\section*{Static Jahn--Teller and pair energies of $\mathrm{C}_{60}^{5-}$: response to five changes}

\subsection*{Model}

The model of the fulleride $\mathrm{Rb}_{3-b}\mathrm{Ba}_b\mathrm{C}_{60}$ rests on five premises.
\begin{itemize}
\item Each Rb gives one electron and each Ba two to a threefold level $p$ of the icosahedral molecule, with real orbitals $x,y,z$. A molecule holds $n=3+b$ electrons in this level.
\item The molecules are independent: no hopping and no interaction between them.
\item The level couples linearly, with constant $g>0$, to one fivefold harmonic mode $h$ with coordinates $Q_1,\dots,Q_5$ and stiffness $K$.
\item The problem is static: the nuclear kinetic energy is omitted. $E(n)$ is the minimum of the lowest adiabatic surface, measured from the undistorted molecule with the level at zero energy.
\item The electron repulsion is a charging energy $Un(n-1)/2$, counted separately from $E(n)$.
\end{itemize}
With $c^\dagger_{i\sigma}$ creating an electron of spin $\sigma$ in orbital $i$, the $p^n\otimes h$ Hamiltonian is
\begin{equation}
H=\frac K2\sum_{\mu=1}^5Q_\mu^2-g\sum_{ij\sigma}M_{ij}\,c^\dagger_{i\sigma}c_{j\sigma},
\qquad M=\sum_{\mu=1}^5Q_\mu\Lambda_\mu ,
\end{equation}
\begin{equation}
\Lambda_1=\mathrm{diag}\left(-\tfrac12,-\tfrac12,1\right),\qquad
\Lambda_2=\tfrac{\sqrt3}{2}\,\mathrm{diag}(1,-1,0).
\end{equation}
The symmetric matrices $\Lambda_3,\Lambda_4,\Lambda_5$ have $\sqrt3/2$ in the two $yz$, $zx$ and $xy$ positions respectively, and zeros elsewhere. The five matrices span the real symmetric traceless matrices, and $\mathrm{tr}\,\Lambda_\mu\Lambda_\nu=\tfrac32\delta_{\mu\nu}$. The amplitude and the two scales are
\begin{equation}
q=\Big(\sum_\mu Q_\mu^2\Big)^{1/2},\qquad q_0=\frac gK,\qquad E_{\mathrm{JT}}=\frac{g^2}{2K}.
\label{eq:scales}
\end{equation}
A distortion is called uniaxial if two eigenvalues of $M$ coincide, biaxial if all three differ. The pair energy is
\begin{equation}
P_n=E(n+1)+E(n-1)-2E(n).
\end{equation}
Moving one electron between two molecules that each hold $n$ costs $U+P_n$. A negative $P_n$ is thus an attraction.

\subsection*{The result to be used}

For an electronic state define $\rho_{ij}=\mathrm{Re}\sum_\sigma\langle c^\dagger_{i\sigma}c_{j\sigma}\rangle$ and $f_\mu=\mathrm{tr}(\Lambda_\mu\rho)$. The eigenvalues $n_i$ of $\rho$ are occupations of real orbitals, so $0\le n_i\le2$ and $\sum_in_i=n$. The energy is
\begin{equation}
\langle H\rangle=\sum_\mu\left(\tfrac12KQ_\mu^2-gf_\mu Q_\mu\right).
\label{eq:mean}
\end{equation}
$E(n)$ is its minimum over both the state and the $Q_\mu$, taken in either order. At fixed state, $Q_\mu=q_0f_\mu$. Expanding the traceless part of $\rho$ in the $\Lambda_\mu$ gives
\begin{equation}
M=\tfrac32q_0\left(\rho-\tfrac n3\mathbf 1\right),\qquad
\varepsilon_i=-3E_{\mathrm{JT}}\left(n_i-\tfrac n3\right),
\label{eq:levels}
\end{equation}
where the orbital energies $\varepsilon_i$ are the eigenvalues of $-gM$. Then
\begin{equation}
\langle H\rangle=-sE_{\mathrm{JT}},\qquad q=q_0\sqrt s,\qquad
s=\sum_\mu f_\mu^2=\frac32\left(\sum_in_i^2-\frac{n^2}{3}\right).
\label{eq:s}
\end{equation}
At fixed $n$, $s$ is strictly convex in the $n_i$. Its maximum $s_n$ therefore lies at a vertex of the allowed region, where at least two occupations equal 0 or 2. These are the low-spin fillings, each realised by one Slater determinant. Hence $E(n)=-s_nE_{\mathrm{JT}}$, with $E(0)=E(6)=0$ and
\begin{center}
\begin{tabular}{cccclc}
\hline
$n$ & occupations & $s_n$ & $q/q_0$ & distortion & $P_n/E_{\mathrm{JT}}$\\
\hline
1 & $(1,0,0)$ & 1 & 1 & uniaxial & $-2$\\
2 & $(2,0,0)$ & 4 & 2 & uniaxial & $+4$\\
3 & $(2,1,0)$ & 3 & $\sqrt3$ & biaxial & $-2$\\
4 & $(2,2,0)$ & 4 & 2 & uniaxial & $+4$\\
5 & $(2,2,1)$ & 1 & 1 & uniaxial & $-2$\\
\hline
\end{tabular}
\end{center}
For odd $n$ the three charge states in $P_n$ differ in the occupation of one orbital, and the second difference of $s_n$ is $\tfrac32(2-\tfrac23)=2$. For even $n$ an electron is added to an empty orbital or removed from a full one, and it is $\tfrac32(1-3-\tfrac23)=-4$. Since \eqref{eq:s} contains the eigenvalues of $\rho$ and not its axes, the distortion may have any orientation.

\subsection*{Question}

The reference is $\mathrm{RbBa_2C_{60}}$, with $n=5$. Take the assumed parameters $g=2$~eV/\AA, $K=40$~eV/\AA$^2$ and $U=500$~meV; all numbers below belong to this model. They give $E_{\mathrm{JT}}=50$~meV, $q=0.0500$~\AA, $E(5)=-50$~meV and $P_5=-100$~meV. The reaction
\begin{equation}
2\,\mathrm{C}_{60}^{5-}\longrightarrow\mathrm{C}_{60}^{4-}+\mathrm{C}_{60}^{6-}
\label{eq:reaction}
\end{equation}
costs $U+P_5=400$~meV.

Make one change at a time. Predict the sign and size of the response of $E$ and $P$, first by reasoning, then by calculation.
\begin{enumerate}
\item[(a)] One Ba per molecule is replaced by Rb, and then the second.
\item[(b)] The coupling $g$ is multiplied by 1.1.
\item[(c)] A cubic environment changes the stiffness of $Q_3,Q_4,Q_5$ to $K_t=1.2\,K$, or to $K_t=0.8\,K$.
\item[(d)] An axial crystal field shifts orbital $z$ by $\Delta$ relative to $x$ and $y$ at fixed mean energy, with assumed $\Delta=\pm30$~meV.
\item[(e)] A model exchange term $-JS(S+1)$ is added, where $S$ is the total spin of the molecule, with assumed $J=30$~meV or $J=80$~meV.
\end{enumerate}

\subsection*{(a) Filling}

\emph{Reasoning.} The ion with $n=5$ has one hole. At $n=4$ a second hole enters the same orbital and doubles the force on the mode. The amplitude doubles and the stabilisation grows fourfold. Both neighbouring charge states are then less stabilised, so the pair energy turns positive. At $n=3$ the third hole must enter another orbital. The occupations become less uneven, the stabilisation drops, and the pair energy returns to its odd-$n$ value.

\emph{Calculation.} For $\mathrm{Rb_2BaC_{60}}$,
\begin{equation}
E(4)=-4E_{\mathrm{JT}}=-200\ \mathrm{meV},\qquad
P_4=4E_{\mathrm{JT}}=200\ \mathrm{meV},
\end{equation}
with $q=0.100$~\AA. By \eqref{eq:levels} the gap between the hole orbital and the other two grows from $3E_{\mathrm{JT}}=150$~meV to $6E_{\mathrm{JT}}=300$~meV. For $\mathrm{Rb_3C_{60}}$,
\begin{equation}
E(3)=-3E_{\mathrm{JT}}=-150\ \mathrm{meV},\qquad
P_3=-2E_{\mathrm{JT}}=-100\ \mathrm{meV},
\end{equation}
with $q=0.0866$~\AA. The distortion is biaxial, with levels at $-3E_{\mathrm{JT}}$, $0$ and $3E_{\mathrm{JT}}$.

\subsection*{(b) Coupling}

\emph{Reasoning.} Force and displacement are each proportional to $g$, so every $E(n)$ scales as $g^2$. Both $E(5)$ and $P_5$ become more negative. To first order their relative change is twice that of $g$, or $20\,\%$.

\emph{Calculation.} For $g\to\lambda g$, \eqref{eq:scales} gives
\begin{equation}
q=\lambda q_0,\qquad E(5)=-\lambda^2E_{\mathrm{JT}},\qquad P_5=-2\lambda^2E_{\mathrm{JT}},
\end{equation}
where $q_0$ and $E_{\mathrm{JT}}$ keep their reference values, here and below. The energies grow in magnitude by $21\,\%$, to $E(5)=-60.5$~meV and $P_5=-121$~meV. Reaction \eqref{eq:reaction} releases energy once $\lambda$ exceeds
\begin{equation}
\lambda_c=\sqrt{\frac{U}{2E_{\mathrm{JT}}}}=2.24.
\end{equation}
The proposed change stays below this threshold.

\subsection*{(c) Stiffness of three components}

\emph{Reasoning.} A uniaxial distortion along a coordinate axis has a diagonal $M$ and uses $Q_1,Q_2$. Along a body diagonal it has an off-diagonal $M$ and uses $Q_3,Q_4,Q_5$. The orientation is free, so the molecule takes the softer set. Stiffening the three components should have no effect on the energies. Softening them should act as if all five were softened.

\emph{Calculation.} Give each term of \eqref{eq:mean} its own stiffness $K_\mu$, and put $K_{\min}=\min(K,K_t)$. Minimising over the $Q_\mu$ gives
\begin{equation}
\langle H\rangle=-\frac{g^2}{2}\sum_\mu\frac{f_\mu^2}{K_\mu}\ \ge\ -s_n\frac{g^2}{2K_{\min}}.
\label{eq:bound}
\end{equation}
Place $n_h=6-n$ holes, $n_h=1$ or 2, in the orbital along a unit vector $\mathbf u$. Then $\rho=2\cdot\mathbf 1-n_h\mathbf u\mathbf u^{T}$ and $f_\mu=-n_h\mathbf u^{T}\Lambda_\mu\mathbf u$, so
\begin{equation}
\langle H\rangle=-n_h^2E_{\mathrm{JT}}\left(1-w+w\frac{K}{K_t}\right),\qquad
w=3\left(u_x^2u_y^2+u_y^2u_z^2+u_z^2u_x^2\right).
\end{equation}
On a coordinate axis $w=0$, and on a body diagonal $w=1$. One of these reaches the bound \eqref{eq:bound}. Therefore
\begin{equation}
E(5)=-E_{\mathrm{JT}}\frac{K}{K_{\min}},\qquad P_5=-2E_{\mathrm{JT}}\frac{K}{K_{\min}}.
\end{equation}
For $K_t=1.2\,K$ the distortion locks to a coordinate axis and both energies keep their reference values. For $K_t=0.8\,K$ it locks to a body diagonal and both grow in magnitude by $25\,\%$, to $E(5)=-62.5$~meV and $P_5=-125$~meV. The response has a kink at $K_t=K$.

\subsection*{(d) Crystal field}

\emph{Reasoning.} The hole can occupy the orbital that the field raises most, at no cost in Jahn--Teller energy. So $E(5)$ falls linearly in $|\Delta|$ for either sign of $\Delta$. Two holes gain twice as much as one. A gain linear in the number of holes drops out of a second difference, so $P_5$ should not move.

\emph{Calculation.} A real symmetric traceless field $V$ with eigenvalues $v_1\le v_2\le v_3$ adds $\mathrm{tr}(V\rho)$ to \eqref{eq:mean}. In the eigenbasis of $V$ this is $\sum_iv_i\rho_{ii}$, with $0\le\rho_{ii}\le2$. It is smallest when the orbitals are filled from the bottom. That filling also maximises $s$, so both terms reach their minima together. With $v_1+v_2+v_3=0$,
\begin{equation}
\begin{aligned}
E(3)&=-3E_{\mathrm{JT}}+2v_1+v_2, & E(4)&=-4E_{\mathrm{JT}}-2v_3,\\
E(5)&=-E_{\mathrm{JT}}-v_3, & E(6)&=0 .
\end{aligned}
\end{equation}
It follows, for any field strength, that
\begin{equation}
P_5=-2E_{\mathrm{JT}},\qquad P_4=4E_{\mathrm{JT}}+v_3-v_2 .
\end{equation}
The axial field is $V=\Delta\,\mathrm{diag}(-\tfrac13,-\tfrac13,\tfrac23)$. For $\Delta>0$, $v_3=2\Delta/3$: the hole lies along $z$ and $E(5)$ falls by $20$~meV. For $\Delta<0$, $v_3=|\Delta|/3$: the hole lies anywhere in the $xy$ plane and $E(5)$ falls by $10$~meV, half as much. In the first case the neighbouring pair energy $P_4$ rises by $\Delta$, to $230$~meV. In the second $v_3=v_2$ and it is unchanged.

\subsection*{(e) Exchange}

\emph{Reasoning.} On the left of \eqref{eq:reaction} stand two doublets, each gaining $3J/4$. On the right stand two singlets, which gain nothing. So $P_5$ first rises, with slope $3/2$. At larger $J$ the $n=4$ ion gives up part of its distortion and becomes a triplet, gaining $2J$. This exceeds the $3J/2$ of the two doublets, so $P_5$ then falls, with slope $-1/2$.

\emph{Calculation.} $H$ commutes with the total spin, so each spin sector is minimised separately. Four electrons in three orbitals have $S=0$ or 1. For $S=1$ take spin projection 1. Three up-spin electrons then fill each orbital once, and $1\le n_i\le2$. The vertex is $(2,1,1)$, for which \eqref{eq:s} gives $s=1$. Thus
\begin{equation}
E(4)=\min\left(-4E_{\mathrm{JT}},\,-E_{\mathrm{JT}}-2J\right),\qquad
E(5)=-E_{\mathrm{JT}}-\tfrac34J,\qquad E(6)=0,
\end{equation}
\begin{equation}
P_5=\min\left(-2E_{\mathrm{JT}}+\tfrac32J,\ E_{\mathrm{JT}}-\tfrac12J\right).
\end{equation}
The spin of the $n=4$ ion changes at $J=\tfrac32E_{\mathrm{JT}}=75$~meV, where its amplitude drops from $2q_0$ to $q_0$. There $P_5$ has its maximum, $E_{\mathrm{JT}}/4=12.5$~meV. The pair energy is positive for $\tfrac43E_{\mathrm{JT}}<J<2E_{\mathrm{JT}}$, that is, between $66.7$ and $100$~meV.

At $J=30$~meV the $n=4$ ion is a singlet and the attraction is weakened, $P_5=-55$~meV. At $J=80$~meV it is a triplet and the sign is reversed, $P_5=10$~meV.

The plot below shows $P_5$ against $J$ at fixed $E_{\mathrm{JT}}=50$~meV, as the lower of the two straight lines for a singlet and a triplet $n=4$ ion. The lines cross at $J=75$~meV, where the slope of $P_5$ changes from $3/2$ to $-1/2$. Only the tip around this kink, between $66.7$ and $100$~meV, lies above zero, and at larger $J$ the attraction returns.

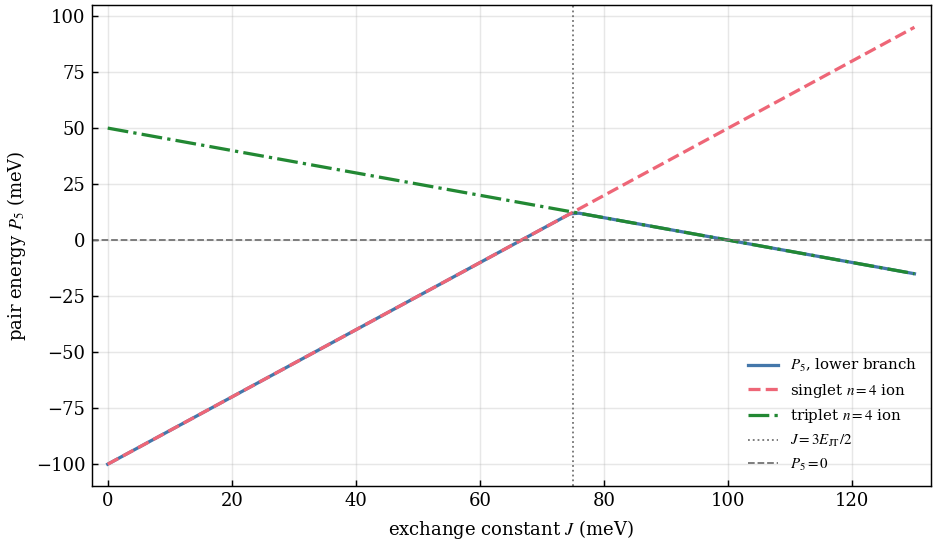

\subsection*{Answers}

Energies are in meV, and $n=5$ unless stated.
\begin{center}
\begin{tabular}{lrrr}
\hline
change & $E(n)$ & $P_n$ & $U+P_n$\\
\hline
reference & $-50$ & $-100$ & $400$\\
(a) $n=4$ & $-200$ & $200$ & $700$\\
(a) $n=3$ & $-150$ & $-100$ & $400$\\
(b) $\lambda=1.1$ & $-60.5$ & $-121$ & $379$\\
(c) $K_t=1.2\,K$ & $-50$ & $-100$ & $400$\\
(c) $K_t=0.8\,K$ & $-62.5$ & $-125$ & $375$\\
(d) $\Delta=+30$ & $-70$ & $-100$ & $400$\\
(d) $\Delta=-30$ & $-60$ & $-100$ & $400$\\
(e) $J=30$ & $-72.5$ & $-55$ & $445$\\
(e) $J=80$ & $-110$ & $10$ & $510$\\
\hline
\end{tabular}
\end{center}
In every row $U+P_n$ is positive, so the transfer of an electron between two equal ions costs energy. A lower $E(5)$ does not fix the sign of the change in $P_5$: stronger coupling lowers $P_5$, the crystal field leaves it unchanged, and both chosen values of $J$ raise it.